Dear colleague,

A Coulomb repulsion $\mu$ that acts up to the Fermi energy $E_F$ competes with a phonon-mediated attraction $\lambda$, acting up to $\Omega=\hbar\omega_D$, through a reduced value $\mu^*$, the Coulomb pseudopotential. In the model that I define below,
\begin{equation}\label{mustar}
\mu^*=\frac{\mu}{1+\mu L},\qquad L=\ln\frac{E_F}{\Omega},
\end{equation}
and the transition temperature is
\begin{equation}\label{tc}
k_BT_c=\frac{2\mathrm{e}^{\gamma}}{\pi}\,\Omega\,\exp\left(-\frac{1}{\lambda-\mu^*}\right).
\end{equation}
Here $\gamma$ is Euler's constant, and the prefactor $2\mathrm{e}^{\gamma}/\pi$ equals 1.13. The conditions are $E_F>\Omega$, $\lambda>\mu^*$ and $k_BT_c\ll\Omega$. You want to use these formulas for Nb-doped SrTiO$_3$ with $E_F$ comparable with $\Omega$, where a change of doping can violate the first condition. I therefore derive them twice, by scaling and by minimising a free energy, set out what each route assumes, and then treat both sides of $E_F=\Omega$.

\section*{The model and its Coulomb parameter}

Take one isotropic band of spin-$1/2$ electrons. The energies $\xi_k$ are measured from the chemical potential, which is held at $E_F$ above the band bottom; the letter $\mu$ is reserved for the dimensionless repulsion. I work in the limit of large volume and set the volume to one in the formulas. Let $N_0$ be the density of states for one spin direction at the Fermi level. I keep the states with $|\xi|<E_F$ and, until the last section, give all of them the constant density $N_0$. They interact as singlet pairs of zero total momentum:
\begin{equation}\label{ham}
H=\sum_{k\sigma}\xi_k c^\dagger_{k\sigma}c_{k\sigma}+\sum_{kk'}V_{kk'}\,b^\dagger_k b_{k'},\qquad b_k=c_{-k\downarrow}c_{k\uparrow}.
\end{equation}
With $\Theta$ the unit step function, $\mu>0$ and $\lambda>0$, the interaction is
\begin{equation}\label{kernel}
N_0V_{kk'}=\mu-\lambda\,\Theta(\Omega-|\xi_k|)\,\Theta(\Omega-|\xi_{k'}|).
\end{equation}
A positive $V$ is repulsive. I call the states with $|\xi|<\Omega$ inner and those with $\Omega<|\xi|<E_F$ outer. The repulsion connects any two states, while the attraction vanishes as soon as one of the two is an outer state.

Both routes will lead to the function
\begin{equation}\label{chi}
\chi_k=\frac{\tanh(\xi_k/2k_BT)}{2\xi_k},
\end{equation}
which is positive. Its sums over the inner and the outer states are $N_0A$ and $N_0B$. Adding the contributions of positive and negative $\xi$ gives
\begin{equation}\label{AB}
A=\int_0^{\Omega}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT},\qquad B=\int_{\Omega}^{E_F}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}.
\end{equation}
As $T$ falls from infinity to zero, $A$ rises monotonically from zero to infinity and $B$ from zero to $L$.

To fix $\mu$, take a parabolic band of mass $m$ and Fermi wave number $k_F$ in a background of dielectric constant $\epsilon$; jellium has $\epsilon=1$. In SI units the Thomas--Fermi interaction is
\begin{equation}
V(q)=\frac{e^2}{\epsilon_0\epsilon\,(q^2+k_{TF}^2)},\qquad k_{TF}^2=\frac{2N_0e^2}{\epsilon_0\epsilon},\qquad N_0=\frac{mk_F}{2\pi^2\hbar^2}.
\end{equation}
I define $\mu$ as the average of $N_0V(q)$ over the scattering angle $\vartheta$ on the Fermi sphere. Since $q^2=2k_F^2(1-\cos\vartheta)$, the normalised measure is $q\,dq/2k_F^2$, and
\begin{equation}\label{tf}
\mu=\frac{k_{TF}^2}{4k_F^2}\int_0^{2k_F}\frac{q\,dq}{q^2+k_{TF}^2}=\frac{k_{TF}^2}{8k_F^2}\ln\left(1+\frac{4k_F^2}{k_{TF}^2}\right)=\frac{\ln(1+y)}{2y}.
\end{equation}
Here $y=4k_F^2/k_{TF}^2=\pi k_Fa_B$, with the effective Bohr radius $a_B=4\pi\epsilon_0\epsilon\hbar^2/me^2$. Because $\ln(1+y)<y$ for $y>0$, we have $\mu<1/2$ at every density, and $\mu$ tends to $1/2$ as $y\to0$. The charge drops out of this bound because it sets both the bare interaction and the screening, so that $N_0V(0)=1/2$.

\section*{First route: scaling in two steps}

Approach the transition from the normal state. Let $\Gamma$ be the amplitude for the scattering of a pair with zero total momentum and zero total energy. Summing repeated scatterings, the ladder series, gives
\begin{equation}\label{ladder}
\Gamma_{kk'}=V_{kk'}-\sum_pV_{kp}\,\chi_p\,\Gamma_{pk'}.
\end{equation}
An intermediate pair has the energy $2\xi_p$ and the occupation factor $(1-f_p)^2-f_p^2=1-2f_p$, where $f_p$ is the Fermi function. The ratio $(1-2f_p)/2\xi_p$ is the $\chi_p$ of \eqref{chi}. By the Thouless criterion, $T_c$ is the highest temperature at which $\Gamma$ diverges.

The method is to remove intermediate states, starting from the highest energies, and to change the interaction so that $\Gamma$ stays the same. Regard $\chi$ as a diagonal matrix and split it as $\chi_>+\chi_<$, the first part belonging to the states to be removed. Equation \eqref{ladder} becomes $(1+V\chi_>)\Gamma=V-V\chi_<\Gamma$. Multiplying from the left by the inverse of $1+V\chi_>$, we find
\begin{equation}\label{elim}
\Gamma=V'-V'\chi_<\Gamma,\qquad V'=V-V\chi_>V'.
\end{equation}
The remaining states thus obey an equation of the original form, with $V'$ in place of $V$.

\paragraph{From $E_F$ down to $\Omega$.}
Suppose that the states above a cutoff $D>\Omega$ are gone and that the interaction has the form \eqref{kernel}, with some number $g$ in place of $\mu$. This is true at the start, where $D=E_F$ and $g=\mu$. Remove a shell of outer states just below $D$, on both sides of the Fermi level, and call the sum of $\chi_p$ over this shell $N_0\,\delta\ell$. For $p$ in the shell, $N_0V_{kp}=g$ whatever $k$ is, because the attraction does not reach the shell. The second equation of \eqref{elim}, with its first index in the shell, then gives $N_0V'_{pk'}=g/(1+g\,\delta\ell)$. Inserting this in the same equation for two remaining states, we get
\begin{equation}\label{shell}
N_0V'_{kk'}=N_0V_{kk'}-\frac{g^2\,\delta\ell}{1+g\,\delta\ell}.
\end{equation}
The correction is the same for all $k$ and $k'$. The form \eqref{kernel} is therefore preserved, $\lambda$ is unchanged, and $g$ becomes $g/(1+g\,\delta\ell)$. Equivalently, $1/g$ increases by $\delta\ell$. For thin shells this is the flow equation
\begin{equation}\label{flow}
\frac{dg}{d\ell}=-g^2,\qquad \ell(D)=\int_D^{E_F}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}.
\end{equation}
Its solution is $g=\mu/(1+\mu\ell)$, so the repulsion weakens as the cutoff falls. When $D$ reaches $\Omega$ we have $\ell=B$, and the repulsion has dropped to
\begin{equation}\label{muT}
\mu_T=\frac{\mu}{1+\mu B}.
\end{equation}

\paragraph{From $\Omega$ down to zero.}
All remaining states are now inner states, and the two terms of the interaction merge into the single constant $\mu_T-\lambda$. The argument that led to \eqref{shell} applies to this constant as it did to $g$, so the flow \eqref{flow} resumes from the new starting value $g=\mu_T-\lambda$. Removing all the inner states adds $A$ to $\ell$. No intermediate states are then left, and the coupling is the full amplitude at the Fermi level:
\begin{equation}\label{gamma}
N_0\Gamma=\frac{\mu_T-\lambda}{1+(\mu_T-\lambda)A}.
\end{equation}
A positive starting value decreases under this flow, whereas a negative one grows in magnitude. The amplitude diverges when
\begin{equation}\label{crit}
\frac{1}{A}+\frac{\mu}{1+\mu B}=\lambda.
\end{equation}
On cooling, the left side falls monotonically from infinity to $\mu/(1+\mu L)$, which is the $\mu^*$ of \eqref{mustar}. Hence there is one transition temperature if $\lambda>\mu^*$, and none if $\lambda\le\mu^*$.

\paragraph{The temperature.}
It remains to evaluate $A$ and $B$. An integration by parts gives
\begin{equation}
J(X)\equiv\int_0^X\frac{\tanh x}{x}\,dx=\ln X\,\tanh X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx.
\end{equation}
For $X\to\infty$ the last integral has the standard value $\ln(\pi/4)-\gamma$. Moreover, the derivative of $J(X)-\ln X$ is $(\tanh X-1)/X$. Integrating this derivative back from infinity yields
\begin{equation}\label{rest}
J(X)=\ln\frac{4\mathrm{e}^{\gamma}X}{\pi}+r(X),\qquad r(X)=\int_X^\infty\frac{1-\tanh x}{x}\,dx.
\end{equation}
From $0<1-\tanh x<2\mathrm{e}^{-2x}$ it follows that $0<r(X)<\mathrm{e}^{-2X}/X$. Now put $X=\Omega/2k_BT$. Then $A=J(X)$, and $B=J(XE_F/\Omega)-J(X)$ lies between $L-r(X)$ and $L$. For $k_BT\ll\Omega$ we may drop $r$, which leaves
\begin{equation}\label{logs}
A=\ln\frac{2\mathrm{e}^{\gamma}\Omega}{\pi k_BT},\qquad B=L.
\end{equation}
The first step of the scaling thus ends at $\mu_T=\mu^*$, which is \eqref{mustar}. The condition \eqref{crit} becomes $A=1/(\lambda-\mu^*)$, and solving it for $T$ gives \eqref{tc}.

\section*{Second route: minimising the free energy}

This time I use neither a scattering amplitude nor a moving cutoff. I ask at what temperature a state with a small pair amplitude first has a lower free energy than the normal state. The free energy $F$ is taken at fixed chemical potential. For any trial Hamiltonian $H_0$, with free energy $F_0$, the Gibbs--Bogoliubov inequality states that $F\le F_0+\langle H-H_0\rangle_0$, the average being thermal with respect to $H_0$. Choose
\begin{equation}
H_0=\sum_{k\sigma}\xi_kc^\dagger_{k\sigma}c_{k\sigma}-\sum_k\Delta_k\,(b_k+b_k^\dagger),
\end{equation}
where $\Delta_k$ is a real function of $k$ on which I impose no shape.

\paragraph{The cost of a pair amplitude.}
The trial Hamiltonian is a sum of independent terms, one for each pair of orbitals $(k\uparrow,-k\downarrow)$. The two singly occupied states of such a pair have the energy $\xi_k$. The empty and the doubly occupied state mix, and their energies become $\xi_k\pm E_k$ with $E_k=(\xi_k^2+\Delta_k^2)^{1/2}$. Summing over these four levels gives
\begin{equation}
F_0=\sum_k\left[\xi_k-2k_BT\ln\left(2\cosh\frac{E_k}{2k_BT}\right)\right].
\end{equation}
To second order in $\Delta_k$, this differs from its normal-state value by $-\sum_k\chi_k\Delta_k^2$, with the $\chi_k$ of \eqref{chi}. The pair amplitude $\phi_k=\langle b_k\rangle_0=-\frac12\,\partial F_0/\partial\Delta_k$ is therefore $\chi_k\Delta_k$ to first order.

Different pairs of orbitals are uncorrelated in the trial state, and the terms with $k=k'$ in the interaction drop out of the free energy per volume as the volume grows. Hence
\begin{equation}
\langle H-H_0\rangle_0=2\sum_k\Delta_k\phi_k+\sum_{kk'}V_{kk'}\phi_k\phi_{k'}.
\end{equation}
Adding the change in $F_0$ and eliminating $\Delta_k$, we obtain the trial free energy relative to the normal state, to second order:
\begin{equation}\label{form}
\delta F=\sum_k\frac{\phi_k^2}{\chi_k}+\sum_{kk'}V_{kk'}\phi_k\phi_{k'}.
\end{equation}

\paragraph{The best amplitude.}
Let $P$ be the sum of $\phi_k$ over the inner states and $Q$ the sum over the outer states. By \eqref{kernel}, the interaction term equals $[\mu(P+Q)^2-\lambda P^2]/N_0$, however the amplitude is distributed within each group. The Cauchy--Schwarz inequality bounds the first term of \eqref{form}. For the inner states it reads
\begin{equation}
P^2\le\left(\sum_{\rm inner}\chi_k\right)\left(\sum_{\rm inner}\frac{\phi_k^2}{\chi_k}\right)=N_0A\sum_{\rm inner}\frac{\phi_k^2}{\chi_k},
\end{equation}
with equality when $\phi_k$ is proportional to $\chi_k$. The same holds for the outer states, with $Q$ and $B$. At given $P$ and $Q$, the best gap function therefore takes two values, $\Delta_{\rm in}=P/N_0A$ and $\Delta_{\rm out}=Q/N_0B$, and its free energy is
\begin{equation}\label{PQ}
N_0\,\delta F=\frac{P^2}{A}+\frac{Q^2}{B}+\mu(P+Q)^2-\lambda P^2.
\end{equation}
Completing the square in $Q$ turns this into
\begin{equation}\label{square}
N_0\,\delta F=\left(\frac1A+\frac{\mu}{1+\mu B}-\lambda\right)P^2+\left(\frac1B+\mu\right)\left(Q+\frac{\mu B}{1+\mu B}P\right)^2.
\end{equation}
The second term is non-negative and vanishes for $Q=-\mu BP/(1+\mu B)$. The normal state thus ceases to be a minimum when the coefficient of $P^2$ changes sign. This is the condition \eqref{crit}, reached without the ladder series.

\paragraph{The temperature.}
To keep the two routes independent, I evaluate $A$ from the partial fractions of the hyperbolic tangent,
\begin{equation}
\frac1\xi\tanh\frac{\xi}{2k_BT}=4k_BT\sum_{n=0}^\infty\frac{1}{\xi^2+\nu_n^2},\qquad \nu_n=2\pi k_BT\left(n+\tfrac12\right).
\end{equation}
Integrating term by term, with $z=\Omega/2\pi k_BT$, gives
\begin{equation}\label{sum}
A=\frac2\pi\sum_{n=0}^\infty\frac{1}{n+\frac12}\arctan\frac{z}{n+\frac12}.
\end{equation}
For large $z$, split the sum at an integer $K$ with $1\ll K\ll z$. In the terms with $n<K$ the arctangent tends to $\pi/2$, and they add up to $\ln K+\gamma+2\ln2$ by the asymptotic form of the harmonic sum. The remaining terms go over into an integral. With the identity $\arctan v+\arctan(1/v)=\pi/2$ for $v>0$, this integral is
\begin{equation}
\frac2\pi\int_0^{z/K}\frac{\arctan v}{v}\,dv=\ln\frac zK+\frac2\pi\int_0^{K/z}\frac{\arctan v}{v}\,dv,
\end{equation}
and the last term vanishes as $K/z\to0$. The dependence on $K$ cancels between the two parts, leaving $A=\ln(4\mathrm{e}^{\gamma}z)$, in agreement with \eqref{logs}. The same calculation with $E_F$ in place of $\Omega$ gives $A+B$, so that $B=L$. The coefficient of $P^2$ in \eqref{square} is then $1/A+\mu^*-\lambda$, and its zero is \eqref{tc}.

\paragraph{The gap function and the bounds.}
At $T_c$ the minimising amplitude has
\begin{equation}\label{ratio}
\frac{\Delta_{\rm out}}{\Delta_{\rm in}}=-\mu^*A=-\frac{\mu^*}{\lambda-\mu^*}.
\end{equation}
The gap function changes sign at $|\xi|=\Omega$. The outer amplitude thereby cancels part of the total amplitude $P+Q$ on which the repulsion acts, at the cost $Q^2/L$. Comparing \eqref{PQ} with \eqref{square}, and writing $\rho=Q/P$, we see that
\begin{equation}\label{min}
\mu^*=\min_\rho\left[\frac{\rho^2}{L}+\mu(1+\rho)^2\right].
\end{equation}
The choice $\rho=0$ leaves the outer states unused and gives $\mu$. The choice $\rho=-1$ cancels the repulsion completely and gives $1/L$. The minimum lies strictly between these two choices of $\rho$, so $\mu^*<\mu$ and $\mu^*<1/L$ for every $\mu>0$, provided $E_F>\Omega$. For the Thomas--Fermi value \eqref{tf}, $1/\mu>2$, and $1/\mu^*=1/\mu+L$ sharpens $\mu^*<1/L$ to
\begin{equation}\label{bound}
\mu^*<\frac{1}{2+L}.
\end{equation}

\section*{What each route assumes}

\paragraph{Premises of both.}
Both routes start from the Hamiltonian \eqref{ham}. It contains the pairing interaction and no other, so the energies $\xi_k$ carry no self-energy and $\lambda$ enters without a mass-renormalisation factor. Both use the kernel \eqref{kernel}, which represents the retardation of the phonon exchange by a sharp edge in the electron energy. Both extend the Fermi-surface average $\mu$ over the whole band and end the band at $|\xi|=E_F$. The Thomas--Fermi form is needed for \eqref{tf} and \eqref{bound}, but not for \eqref{mustar} or \eqref{tc}.

The constant density of states and the condition $k_BT_c\ll\Omega$ enter when $A$ and $B$ are replaced by logarithms. By \eqref{tc}, the latter condition means $\exp[-1/(\lambda-\mu^*)]\ll1$. Neither route needs $E_F\gg\Omega$, since the remainder in \eqref{rest} is bounded independently of $E_F/\Omega$. Within the model, the result therefore holds down to $E_F=\Omega$. That a crystal with comparable electronic and phonon energies is described by \eqref{ham} and \eqref{kernel} is a premise of both routes.

\paragraph{Premises of the scaling route.}
This route assumes that the amplitude is given by the ladder series with free intermediate pairs, and that its divergence marks the transition. The flow reduces to one equation because the interaction is constant on each shell that is removed. The attraction takes no part in the first step because it has no matrix element to an outer state; this is what allows us to subtract $\lambda$ after the repulsion has been reduced. No expansion in $g$ is made, for \eqref{shell} holds for a shell of any thickness within either step. The route yields the effective interaction at each cutoff and, through \eqref{gamma}, the pair scattering amplitude above $T_c$.

\paragraph{Premises of the variational route.}
This route assumes that the equilibrium state may be sought among thermal states of quadratic Hamiltonians, in which different pairs of orbitals are uncorrelated. It also assumes a continuous transition, so that the second-order form \eqref{form} locates it. Taking $\Delta_k$ real loses nothing, because the real and imaginary parts of a complex amplitude contribute two copies of that form. No order of elimination is needed, and the two-valued gap function is a result of the minimisation. The route yields the sign change \eqref{ratio} and the minimum principle \eqref{min}.

The two criteria coincide for an algebraic reason. We have $1+V\chi=(\chi^{-1}+V)\chi$. The matrix on the left is the one inverted in solving \eqref{ladder}, and $\chi^{-1}+V$ is the matrix of the quadratic form \eqref{form}. Since $\chi$ is positive, they become singular together. The agreement of the routes thus checks the solution of the model, and leaves its common premises for your measurements to test.

\section*{When $E_F$ is comparable with the phonon energy}

\paragraph{Both sides of $E_F=\Omega$.}
For $1<E_F/\Omega<\mathrm{e}^2$ we have $1/L>1/2$, so the bound $\mu^*<1/L$ adds nothing to $\mu^*<\mu<1/2$. As $E_F$ falls to $\Omega$, the outer states disappear and $\mu^*$ rises to $\mu$. For $E_F<\Omega$ every state of the model is an inner state. The first scaling step is absent, there is no amplitude $Q$, and the integral $A$ ends at $E_F$. For $\lambda>\mu$ and $k_BT_c\ll E_F$, either route then gives
\begin{equation}\label{low}
\mu^*=\mu,\qquad k_BT_c=\frac{2\mathrm{e}^{\gamma}}{\pi}\,E_F\exp\left(-\frac{1}{\lambda-\mu}\right),
\end{equation}
which joins \eqref{tc} continuously. You should not continue \eqref{mustar} to negative $L$: its pole at $E_F/\Omega=\mathrm{e}^{-1/\mu}$ corresponds to no step of either derivation. If $\lambda<\mu$, a transition requires outer states, and the condition $\lambda>\mu^*$ becomes
\begin{equation}\label{threshold}
L>\frac1\lambda-\frac1\mu.
\end{equation}

\paragraph{Dependence on the two cutoffs.}
For $E_F>\Omega$, differentiating \eqref{mustar} gives $\partial\mu^*/\partial L=-\mu^{*2}$. Moving the cutoff $|\xi|=E_F$ on both sides of the Fermi level at fixed $\Omega$, $\lambda$ and $\mu$ therefore changes $T_c$ at the rate
\begin{equation}\label{sens}
S=\frac{\partial\ln T_c}{\partial L}=\left(\frac{\mu^*}{\lambda-\mu^*}\right)^2.
\end{equation}
Suppose that an isotope substitution changes $\Omega$ as $M^{-1/2}$, with $M$ the ionic mass, and leaves $\lambda$, $\mu$ and $E_F$ fixed. Since $\Omega$ appears both in the prefactor of \eqref{tc} and in $L$, the isotope exponent is
\begin{equation}\label{iso}
\alpha=-\frac{d\ln T_c}{d\ln M}=\frac{1-S}{2}.
\end{equation}
It is negative for $\mu^*<\lambda<2\mu^*$. In the regime of \eqref{low}, $T_c$ does not contain $\Omega$, and $\alpha=0$.

\paragraph{A parabolic density of states.}
Keep the interaction and the range $|\xi|<E_F$, but use the density $N_0(1+\xi/E_F)^{1/2}$. The integrands of \eqref{AB} acquire the factor $w(v)=(\sqrt{1+v}+\sqrt{1-v})/2$, with $v=\xi/E_F$. In the terms proportional to $w-1$, which vanishes as $v^2$ at the origin, the hyperbolic tangent tends to one at low temperature. These terms are given by
\begin{equation}
h(u)=\int_0^u\frac{w(v)-1}{v}\,dv=s+t-2-\ln\frac{(1+s)(1+t)}{4},
\end{equation}
where $s=\sqrt{1+u}$ and $t=\sqrt{1-u}$. With $u=\min(\Omega/E_F,1)$, the integral $A$ gains $h(u)$, and $B$ becomes $B_p=-\ln u+h(1)-h(u)$. There is no transition if $\lambda\le\mu/(1+\mu B_p)$. For $\lambda>\mu/(1+\mu B_p)$ and $k_BT_c^{\rm par}\ll uE_F$, the condition \eqref{crit} gives
\begin{equation}\label{par}
k_BT_c^{\rm par}=\frac{2\mathrm{e}^{\gamma}}{\pi}\,uE_F\,\mathrm{e}^{h(u)}\exp\left(-\frac{1}{\lambda-\mu/(1+\mu B_p)}\right).
\end{equation}
The square root is concave, so $w\le1$, and $h$ decreases from zero to the value −0.0809 at $u=1$. Thus $A$ is reduced, as is $B$ when there are outer states, and $T_c^{\rm par}<T_c$ under the conditions of \eqref{par}.

\paragraph{Numbers for a model of your samples.}
I use two compiled values for SrTiO$_3$: the lattice constant $a$ of 3.905~\AA\ (room temperature; Zhang 2017) and the high-frequency dielectric constant of 5.2 (Pishtshev 2010). I take the latter for $\epsilon$, because the model assigns the response of the lattice to $\lambda$. The assumed parameters are a single parabolic band of mass 2 electron masses, a phonon energy $\Omega$ of 40~meV, and an attraction $\lambda$ of 0.45, independent of doping. I also assume that each Nb atom gives one electron to the band. A Nb fraction $x_{\rm Nb}$ per cubic cell then gives $k_F=(3\pi^2x_{\rm Nb})^{1/3}/a$ and $E_F=\hbar^2k_F^2/2m$. The entries below are results of this model, not properties of the material.

\begin{center}
\begin{tabular}{cccccccc}
$x_{\rm Nb}$ (\%) & $E_F$ (meV) & $E_F/\Omega$ & $\mu$ & $\mu^*$ & $T_c$ (K) & $T_c^{\rm par}$ (K) & $\alpha$\\
\hline
0.5 & 35.0 & 0.874 & 0.394 & 0.394 & 9.2 × 10⁻⁶ & 8.5 × 10⁻⁶ & 0\\
1 & 55.5 & 1.39 & 0.375 & 0.334 & 0.098 & 0.064 & −3.6\\
2 & 88.1 & 2.20 & 0.354 & 0.276 & 1.7 & 1.4 & −0.77\\
3 & 115 & 2.89 & 0.341 & 0.250 & 3.5 & 3.1 & −0.28
\end{tabular}
\end{center}

The first row has $E_F<\Omega$ and uses \eqref{low}; the other three use \eqref{mustar}, \eqref{tc} and \eqref{iso}. The column $T_c^{\rm par}$ comes from \eqref{par}. In every row $\min(\Omega,E_F)/2k_BT_c$ exceeds 50, so the remainder dropped in \eqref{logs} is below $\mathrm{e}^{-100}$. All rows have $E_F/\Omega<\mathrm{e}^2$, and even at the highest doping $\mu^*$ retains 73\% of $\mu$. The rate $S$ is 8.2 in the second row and 1.6 in the last. In the second row, therefore, the model's $T_c$ responds several times more strongly to the position of the cutoff $|\xi|=E_F$, which we fixed by a premise, than it does in the last.

A kink in $T_c$ marks the Nb fraction of 0.61\%, where $E_F$ passes $\Omega$ and the outer states begin to reduce the repulsion. The figure shows $T_c$ and $T_c^{\rm par}$ against doping at fixed $\lambda$ of 0.45 and $\Omega$ of 40~meV, together with the result of keeping the unreduced $\mu$ in place of $\mu^*$. The parabolic density of states lowers the curve only slightly on this scale, whereas without the reduction $T_c$ at the highest doping would be 0.057~K instead of 3.5~K.

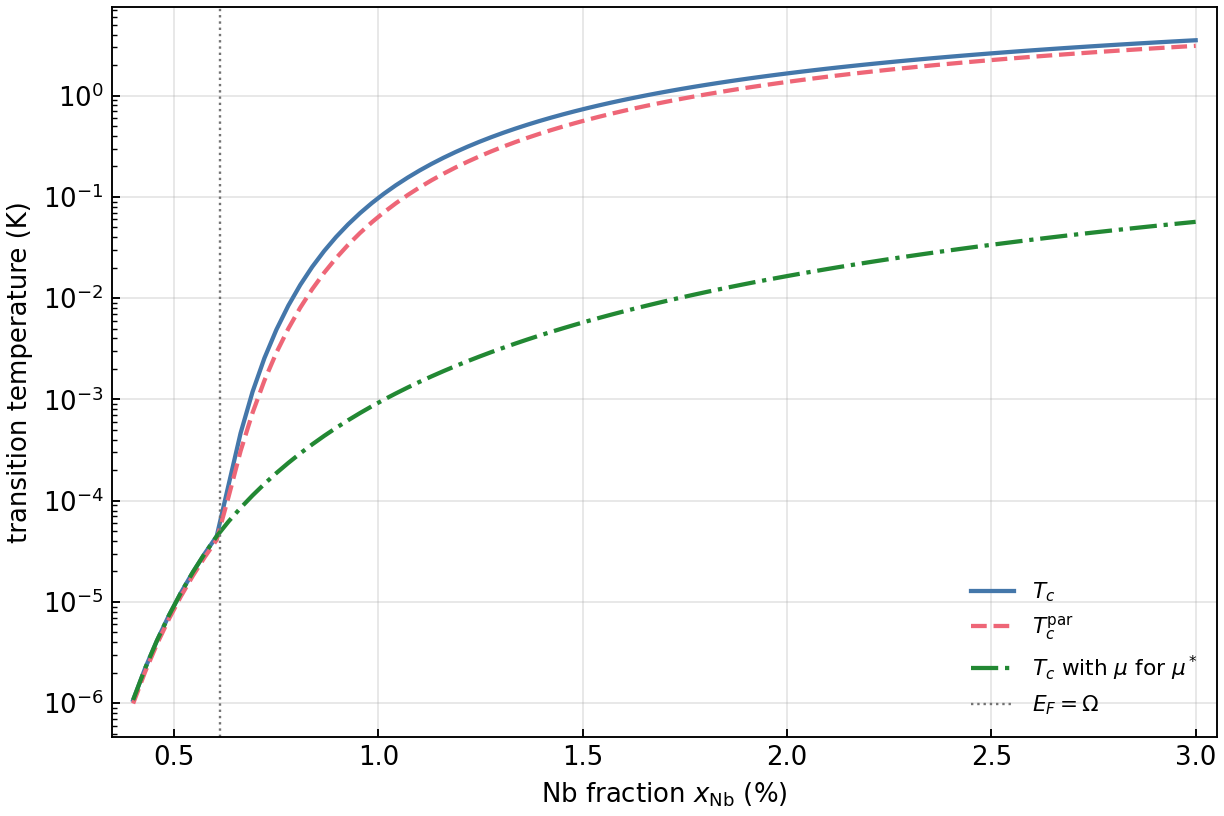

Finally, replace the fixed $\lambda$ by a second assumption: the attraction is whatever reduces the net interaction at the Fermi surface to its statically screened value. Then $\lambda=\mu-\mu_s$, where $\mu_s$ is \eqref{tf} evaluated with the static dielectric constant. For the latter I take the compiled room-temperature value of 310 (Hong 2013) and assume, as part of the model, that it does not depend on temperature. At a Nb fraction of 1\% this gives 0.0433 for $\mu_s$ and 0.331 for $\lambda$. Because $\mu_s>0$, we now have $\lambda<\mu$ at every doping: the kernel \eqref{kernel} is repulsive everywhere, and there is no transition for $E_F\le\Omega$. The two sides of \eqref{threshold} become equal at a Nb fraction of 1.03\%, where $E_F/\Omega$ is 1.42. This version of the model has no transition at the two lower dopings of the table, and it has one at the two higher dopings, where the reduction of $\mu$ to $\mu^*$ brings the repulsion below $\lambda$.